PRECURSOR UTILISATION IN A PLUG-FLOW ALD CHANNEL

Result. A square precursor pulse of duration t enters a channel at density n₀. The fraction of its molecules captured by the wall is

  U = 1 − ln(1 + e^(T−X) − e^(−X)) / T,
  X = kS/Q, T = k n₀ t/N.

X compares the uptake velocity of the fresh wall with the flow. T is the dose at the inlet, in units of the dose that lowers the free-site fraction there by a factor e. Both are pure numbers.

1. Premises and symbols

- Plug flow: the gas density n is uniform over each cross-section, and there is no mixing along the channel.
- The volume flow Q is constant in time and along the channel. Reaction products do not react further and leave Q unchanged.
- Position is measured by a, the reactive wall area between the inlet and the point considered, 0 ≤ a ≤ S. V(a) is the gas volume over the same stretch.
- N is the number of precursor molecules bound per unit area at saturation. θ is the filled fraction of these sites, φ = 1 − θ the free fraction.
- Adsorption is irreversible and first order in n and in φ. The uptake per unit area and time is k n φ, with k a constant velocity.
- At the start all sites are free and the channel holds no precursor. The inlet density is n₀ for clock times 0 < t′ < t and zero otherwise.

2. Balances

Wall: each captured molecule fills one site, so

  N ∂θ/∂t′ = k n φ.

Gas: a slice with wall area da has volume (dV/da) da. Its content changes by inflow minus outflow minus uptake:

  (dV/da) ∂n/∂t′ + Q ∂n/∂a = −k n φ.

3. Local time

Gas that enters at t′ = 0 reaches position a at t′ = V(a)/Q. Count time at each position from that arrival:

  s = t′ − V(a)/Q.

By the chain rule, ∂/∂t′ at fixed a equals ∂/∂s, and ∂/∂a at fixed t′ equals ∂/∂a at fixed s minus (1/Q)(dV/da) ∂/∂s. The storage term cancels in the gas balance:

  Q ∂n/∂a = −k n φ (s fixed),
  N ∂φ/∂s = −k n φ (a fixed).

The transit time of the gas is thereby fully included.

At fixed s the gas equation is linear and homogeneous in n. Where the inlet value is zero, n is zero at every a. Two consequences follow:

- For s < 0 there is no precursor, so φ = 1 at s = 0 for every a.
- For s > t there is no precursor, so capture takes place within 0 < s < t.

4. Scaled equations

Set x = ka/Q, τ = k n₀ s/N and ν = n/n₀. Then

  ∂ν/∂x = −νφ,  (1)
  ∂φ/∂τ = −νφ,  (2)

with ν(0,τ) = 1 for 0 < τ < T, and φ(x,0) = 1. The outlet is at x = X, the end of the pulse at τ = T.

5. Solution through the transmitted dose

Define the scaled dose that has passed position x up to local time τ:

  G(x,τ) = ∫₀^τ ν(x,τ′) dτ′.

Step a. Divide (2) by φ: ∂(ln φ)/∂τ = −ν. Integrate from τ = 0, where ln φ = 0:

  φ = e^(−G).

Step b. Differentiate G with respect to x. The right-hand sides of (1) and (2) are equal, so ∂ν/∂x = ∂φ/∂τ, and

  ∂G/∂x = ∫₀^τ (∂φ/∂τ′) dτ′ = φ(x,τ) − φ(x,0) = e^(−G) − 1.

At fixed τ this is an ordinary differential equation in x. Its starting value is G(0,τ) = τ, because ν = 1 at the inlet.

Step c. Put u = e^G. Then

  ∂u/∂x = u ∂G/∂x = u(1/u − 1) = 1 − u.

This is linear. With u(0,τ) = e^τ it gives

  u = 1 + (e^τ − 1) e^(−x),

and therefore

  G(x,τ) = ln[1 + (e^τ − 1) e^(−x)].

Step d. The density and the coverage follow from ν = ∂G/∂τ and θ = 1 − e^(−G):

  ν = e^τ / (e^τ + e^x − 1),
  θ = (e^τ − 1) / (e^τ + e^x − 1).

At x = 0 the first gives ν = 1. At τ = 0 the second gives θ = 0. Both conditions are met.

6. Captured fraction

Molecules fed: Q n₀ t.

Molecules leaving at a = S:

  Q ∫₀^t n(S,s) ds = Q n₀ · N/(k n₀) · G(X,T) = (QN/k) G(X,T).

Their ratio is G(X,T)/T, since T = k n₀ t/N. Every molecule that does not leave is bound to the wall, because the gas phase is empty after the pulse has passed. Hence

  U = 1 − G(X,T)/T = 1 − ln(1 + e^(T−X) − e^(−X)) / T.

7. Check by counting on the wall

The wall holds N ∫₀^S θ da = (NQ/k) ∫₀^X θ dx molecules at the end of the exposure. Divided by Q n₀ t this is (1/T) ∫₀^X θ dx. Step b gives θ = 1 − e^(−G) = −∂G/∂x, so

  (1/T) ∫₀^X θ dx = [G(0,T) − G(X,T)]/T = 1 − G(X,T)/T.

The wall count and the gas count agree.

8. Consequences

Short pulse. As T → 0 at fixed X, G(X,T)/T tends to ∂G/∂T at T = 0, which is e^(−X). So U → 1 − e^(−X), the capture by a wall with all sites free.

Long pulse. Taking e^(T−X) out of the logarithm gives

  UT = X − ln[1 + (e^X − 1) e^(−T)].

The logarithm is positive for X > 0, so U < X/T. As T → ∞ it vanishes and UT → X. Since X/T = NS/(Q n₀ t), this limit is the number of sites divided by the number of molecules fed.

Trend with dose. The solution obeys ∂ν/∂τ = ν(1 − ν), which is positive for x > 0. The outlet density thus rises during the pulse, and so does its running average G(X,T)/T. At fixed X > 0, U falls as the pulse is lengthened.

The larger X is, the further U stays near its short-pulse value 1 − e^(−X) before it falls. The curves show U against the scaled dose T, each at a fixed scaled wall area X = 1, 2, 4 or 8.

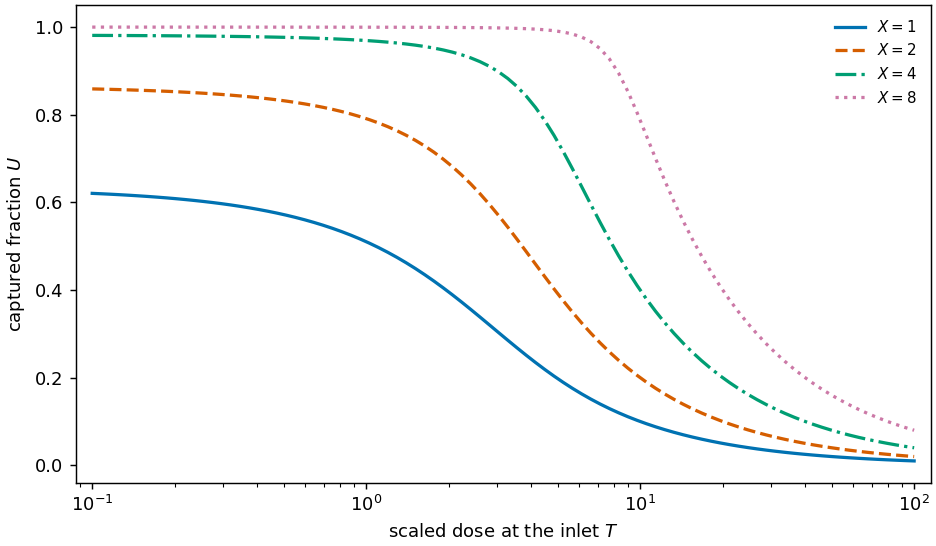

Sizing a pulse. Let f be the coverage required at the outlet, 0 < f < 1. Since θ decreases with x, the rest of the wall is then covered at least as well. Solving θ(X,T) = f for T gives

  T = ln[1 + e^X f/(1 − f)].

At the outlet e^(−G) = 1 − f, so G = −ln(1 − f), and

  U = 1 + ln(1 − f)/T.

9. Illustration: diethylzinc over a large glass panel

Model system. A glass panel of length 1.2 m and width 1.0 m lies under a parallel lid of the same size. Panel and lid carry the same reactive sites, and the side walls are taken as inert. The reactive area is S = 2 × length × width = 2.40 m².

Conditions: gas temperature T_g = 450 K, volume flow Q = 0.04 m³/s at channel conditions, diethylzinc partial pressure at the inlet p₀ = 5 Pa, molecular mass m = 123.5 amu, required outlet coverage f = 0.95.

Assumed parameters: reaction probability on a free site β = 0.001, site density N = 8 nm⁻².

Rate velocity. For a Maxwellian gas at the wall, the number of impacts per unit area and time is n v̄/4, with v̄ = √(8 k_B T_g/(πm)). A fraction βφ of them leads to capture, so k = β v̄/4:

  v̄ = 278 m/s, k = 0.0694 m/s.

Inlet density from the ideal gas law:

  n₀ = p₀/(k_B T_g) = 8.05 × 10²⁰ m⁻³.

Scaled wall area and scaled dose:

  X = kS/Q = 4.17,
  T = ln[1 + e^X f/(1 − f)] = 7.11.

Pulse duration:

  t = TN/(k n₀) = 1.02 s.

Utilisation:

  U = 1 − ln(1 + e^(T−X) − e^(−X))/T = 0.579.

The pulse feeds Q n₀ t m = 6.72 mg of diethylzinc, of which 2.83 mg leaves unreacted. The mean coverage of the reactive area is UT/X = 0.988.

Panel and lid see the same density at each distance from the inlet and have the same k and N, so they take equal shares. The fraction of the feed bound on the glass itself is U/2 = 0.289. These values belong to the model with its assumed β and N.